Rotating a trench away from a germanium thread

Question. I have a Ge-filled trench on (001), with its length along [110], width w = 100 nm and wall height H = 500 nm. I assume that its threading dislocations are straight and run along [112]. What happens to trapping if I rotate the trench in the wafer plane by δ = 5°, 10° or 20°, leaving the crystal and the thread direction fixed?

Premises. The walls are vertical, parallel and endless. Threads start on the trench floor, spread uniformly across its width, and end where they meet a wall. θ is the elevation above the floor, and φ is the angle between the thread's horizontal projection and the wall normal.

The result I need. While a thread rises by z, it travels z/tan θ horizontally, of which z|cos φ|/tan θ is towards a wall. If it starts a distance x from the wall ahead, it hits at

z = x tan θ/|cos φ|.

The worst start is x = w, so walls trap every such thread once their height reaches

h = w tan θ/|cos φ|.

As a check, a [011] line between {110} walls has θ = φ = 45°, hence h/w = √2 = 1.41.

For my [112] thread, the projection is [110] and tan θ = 2/√2 = √2. Before rotation it runs along the trench: φ = 90°, there is no motion towards either wall, and h is infinite. Raising the walls cannot help.

Reasoning first. Rotation gives |cos φ| = |sin δ|, so the thread now drifts sideways. Trapping must increase, and reversing the rotation merely exchanges the walls. Over the full height the drift is H|sin δ|/tan θ. Threads starting within that distance of the wall ahead are trapped, so the trapped fraction is

f = min[1, H|sin δ|/(w tan θ)].

Since sin δ < δ for positive δ, f rises by at most 0.0617 per degree from zero. My upper estimates for the first two rotations are therefore 0.309 and 0.617. For the third, the linear estimate is 1.23; being above 1, it leaves open whether trapping is complete. The threshold settles that:

sin δ₀ = w tan θ/H, so δ₀ = 16.4 degrees.

I expect partial trapping at the first two angles and complete trapping at the third.

Now the calculation.

δ = 0°: h infinite; f = 0
δ = 5°: h = 1620 nm; f = 0.308
δ = 10°: h = 814 nm; f = 0.614
δ = 20°: h = 413 nm; f = 1

Doubling the first rotation multiplies f by 2 cos(5°) = 1.99, because sin 2δ = 2 sin δ cos δ and neither fraction has reached 1. Doubling again takes the trench past δ₀, where f stops at 1. Rotating further, up to 90°, still lowers h but can trap no more threads at this wall height.

Compared with the linear estimate, the trapped fraction f is only slightly lower up to δ₀; beyond that it stays at 1 while the estimate keeps rising. Both are plotted against the rotation δ for [112] threads, with w = 100 nm and H = 500 nm held fixed.

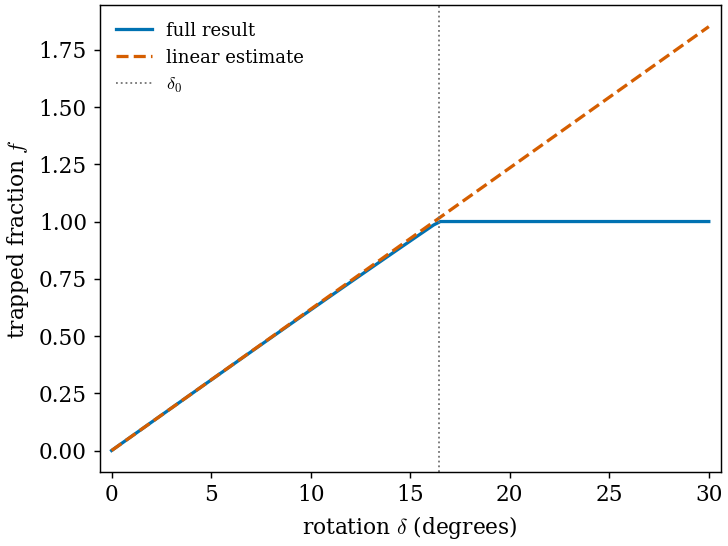

Answer. Each rotation increases trapping. The escaping fraction falls from 1 to 0.692, 0.386 and 0, respectively. These numbers belong to the assumed [112] threads; a population with other line directions needs its own θ and φ.